APPARENT AND INTRINSIC DEVELOPER ORDER IN A STATIC PUDDLE

A dissolution rate measured against the concentration of the developer gives an apparent order m. The exponent n of the surface reaction is a different quantity whenever the developer is depleted at the resist surface. This page shows the wrong reading first, then its correction, for a model novolac resist of intrinsic order 4 in a static puddle of TMAH (tetramethylammonium hydroxide).

1. MODEL AND CONVENTIONS

R is the dissolution rate, as resist thickness removed per time.
c₀ is the base concentration in the bulk of the puddle.
cₛ is the base concentration at the resist surface.
s is the amount of base consumed per volume of resist dissolved.
d is the thickness of the stagnant layer between bulk and surface.
D is the effective diffusion coefficient of the base in that layer.

The premises are:

(a) The surface reaction obeys R = k cₛⁿ, with constant k and n > 1.
(b) Base crosses the stagnant layer by diffusion alone, in one dimension and in a steady state.
(c) s, d, D and the temperature are the same for all concentrations compared.
(d) The bulk stays at c₀.

The numbers belong to a model system. Its assumed parameters are s = 5000 mol/m³, d = 30 µm and D = 10⁻⁹ m²/s. The constant k is fixed by an assumed rate of 500 nm/s at a surface concentration of 260 mol/m³. The working developer has the same value in its bulk, c₀ = 260 mol/m³.

The four readings below are noise-free rates calculated from this model:

Reading | c₀ (mol/m³) | R (nm/s)
A | 250 | 233.6
B | 270 | 288.8
C | 120 | 20.46
D | 140 | 35.93

Readings A and B bracket the working developer. Readings C and D bracket a developer of half that concentration.

2. WRONG ATTEMPT: ITS ANSWER IS WRONG

Task: find the intrinsic order n from readings A and B.

W1. The rate law is R = k cₛⁿ.

W2. The slope of ln R against ln c₀ between the two readings is

    m = ln(R_B/R_A) / ln(c₀_B/c₀_A) = 2.76

W3. The slope of a logarithmic plot is the exponent of the rate law, so n = m.

W4. The intrinsic chemical order of the resist is 2.76.   ← WRONG ANSWER

3. THE SYMPTOM

Apply the same lines to readings C and D. The slope is now

    ln(R_D/R_C) / ln(c₀_D/c₀_C) = 3.65

By W3 this would also be the intrinsic order. Premise (a) gives the resist one constant n, so the two answers contradict each other. The slope is larger in the dilute pair, which means that the plot of ln R against ln c₀ bends downwards towards high concentration. A power law in c₀ would give a straight line.

A second symptom comes from the layer thickness. With c₀ held at 260 mol/m³, halving d changes the model's rate from 261 nm/s to 334 nm/s. A rate fixed by c₀ and the surface chemistry alone would not respond to d.

4. THE FAULTY LINE

The faulty line is W3. W1 contains the surface concentration cₛ, while the slope in W2 is taken against the bulk concentration c₀. The chain rule connects them:

    d ln R / d ln c₀ = n × (d ln cₛ / d ln c₀)

W3 sets the last factor to 1, which requires cₛ to be proportional to c₀. Between readings A and B the corresponding ratio ln(cₛ_B/cₛ_A) / ln(c₀_B/c₀_A) is 0.689. W2 itself is sound: it gives the apparent order, and the mistake lies in the name that W3 attaches to it.

5. THE MENDED DERIVATION

Step 1: balance the base. Dissolution consumes base at the rate s R per area. Steady diffusion through the layer supplies D (c₀ − cₛ)/d per area. Equating the two gives

    s R = D (c₀ − cₛ)/d

Step 2: define the fractional concentration drop.

    p = (c₀ − cₛ)/c₀ = s R d/(D c₀)

Hence cₛ = (1 − p) c₀, and p lies between 0 and 1.

Step 3: write the bulk concentration as a function of the surface concentration. Inserting R = k cₛⁿ into the balance gives

    c₀ = cₛ + (s k d/D) cₛⁿ

The right-hand side rises steadily from zero with cₛ, so each c₀ belongs to one cₛ.

Step 4: differentiate logarithmically. The first term on the right equals (1 − p) c₀ and scales as cₛ. The second equals p c₀ and scales as cₛⁿ. Therefore

    d ln c₀ / d ln cₛ = (1 − p) + n p = 1 + (n − 1) p

Step 5: divide. Since d ln R / d ln cₛ = n,

    m = d ln R / d ln c₀ = n / (1 + (n − 1) p)

This is the apparent order under mixed kinetic and transport control.

The two limits follow directly. For p → 0 the surface sees the bulk concentration and m → n, which is kinetic control. For p → 1 the denominator tends to n and m → 1, which is transport control. In that limit the balance gives R → D c₀/(s d), which is linear in c₀ and no longer contains k or n. Between the limits, m lies between 1 and n.

For n = 4 the formula gives:

p | apparent order m
0 | 4
1/4 | 2.29
1/2 | 1.60
3/4 | 1.23
1 | 1

The formula also explains the bend in the plot. Because p is proportional to R/c₀,

    d ln p / d ln c₀ = m − 1

This is positive for n > 1 and p < 1. A stronger developer therefore has a larger fractional drop, and a larger drop means a smaller m.

Step 5 gives the apparent order m, plotted here against c₀ for stagnant layers of 30 µm and 3 µm, with n = 4 and with s, D and k held at the model's values. Both curves fall from near the kinetic limit towards the transport limit as the developer becomes stronger. The thinner layer keeps m close to n up to higher concentrations.

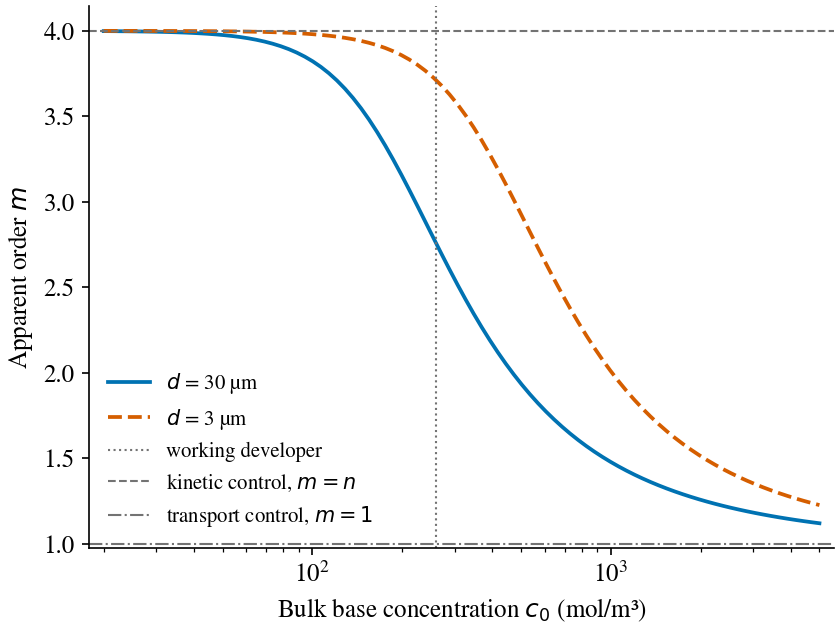

6. THE CORRECT ORDER FROM THE SAME READINGS

The balance turns each measured rate into a surface concentration:

    cₛ = c₀ − s R d/D

Reading | c₀ (mol/m³) | cₛ (mol/m³) | p
A | 250 | 215.0 | 0.140
B | 270 | 226.7 | 0.160
C | 120 | 116.9 | 0.0256
D | 140 | 134.6 | 0.0385

W3 is replaced by the slope against cₛ:

    n = ln(R_B/R_A) / ln(cₛ_B/cₛ_A) = 4

Readings C and D give 4 in the same way. The contradiction of section 3 is gone, and both pairs return the intrinsic order 4.

7. A ROUTE THAT DOES NOT NEED s OR D

The conversion to cₛ requires s, d and D. If they are unknown but d can be changed by known factors, the response to d supplies the missing information. Define

    w = −d ln R / d ln d, at constant c₀

Take the logarithm of the balance in the form s k d cₛⁿ/D = c₀ − cₛ and differentiate at constant c₀. With y = d ln cₛ / d ln d this gives

    1 + n y = −y (1 − p)/p

Solving for y and using d ln R / d ln d = n y,

    y = −p / (1 + (n − 1) p)
    w = n p / (1 + (n − 1) p) = m p

Now solve the formula for m for the intrinsic order:

    m + m (n − 1) p = n
    n = m (1 − p)/(1 − m p) = (m − w)/(1 − w)

The denominator is positive for p < 1, because 1 − w = (1 − p)/(1 + (n − 1) p). Two logarithmic slopes, one against c₀ and one against d, thus determine n.

In the model puddle at c₀ = 260 mol/m³, changing first c₀ and then d by a fraction 0.001 up and down gives m = 2.76 and w = 0.414. The last formula then returns n = 4.00.

8. SIZE OF THE ERROR IN THIS PUDDLE

At the working concentration the balance gives cₛ = 221 mol/m³, R = 261 nm/s and p = 0.150. The formula of section 5 gives

    m = 4/(1 + 3p) = 2.76

The wrong attempt reported 2.76 instead of 4. Its error is −1.24, so the reported order is too low by 31.1 % of the intrinsic value.

The relative error has a general form:

    (n − m)/n = (n − 1) p / (1 + (n − 1) p)

The factor n − 1 multiplies the drop, so for n = 4 a drop of one third already halves the order.

Two predictions show what the slip does to later work.

Surface response. Let the surface concentration fall to 9/10 of its value. The rate falls to 65.6 % of its value with the intrinsic order. With the wrong order inserted in R = k cₛⁿ, the prediction is 74.8 %.

Dilution. Let the bulk concentration be halved from 260 mol/m³. Treating the wrong order as a constant exponent of c₀ predicts 38.5 nm/s. Solving the balance gives 27.5 nm/s. The prediction is too high by 40.2 %.

The error formula also sets a condition for reading n directly from the slope. For a permitted relative error ε, with p below 1,

    p ≤ ε / ((n − 1)(1 − ε))

With n = 4 and ε = 1/20, the drop may be at most 1/57. At the working concentration this corresponds to a stagnant layer of

    d = p D c₀ / (s k c₀ⁿ (1 − p)ⁿ) = 1.96 µm

in the model, compared with the 30 µm assumed for the puddle.

9. WHAT TO RECORD

Enter the slope against c₀ as "apparent order m", together with c₀ and d, because m depends on both through p. Enter a value as "intrinsic order n" after the slope has been taken against cₛ, after the correction with w, or after p has been shown to meet the condition of section 8. For the puddle on this page the entries are m = 2.76 at c₀ = 260 mol/m³ and n = 4.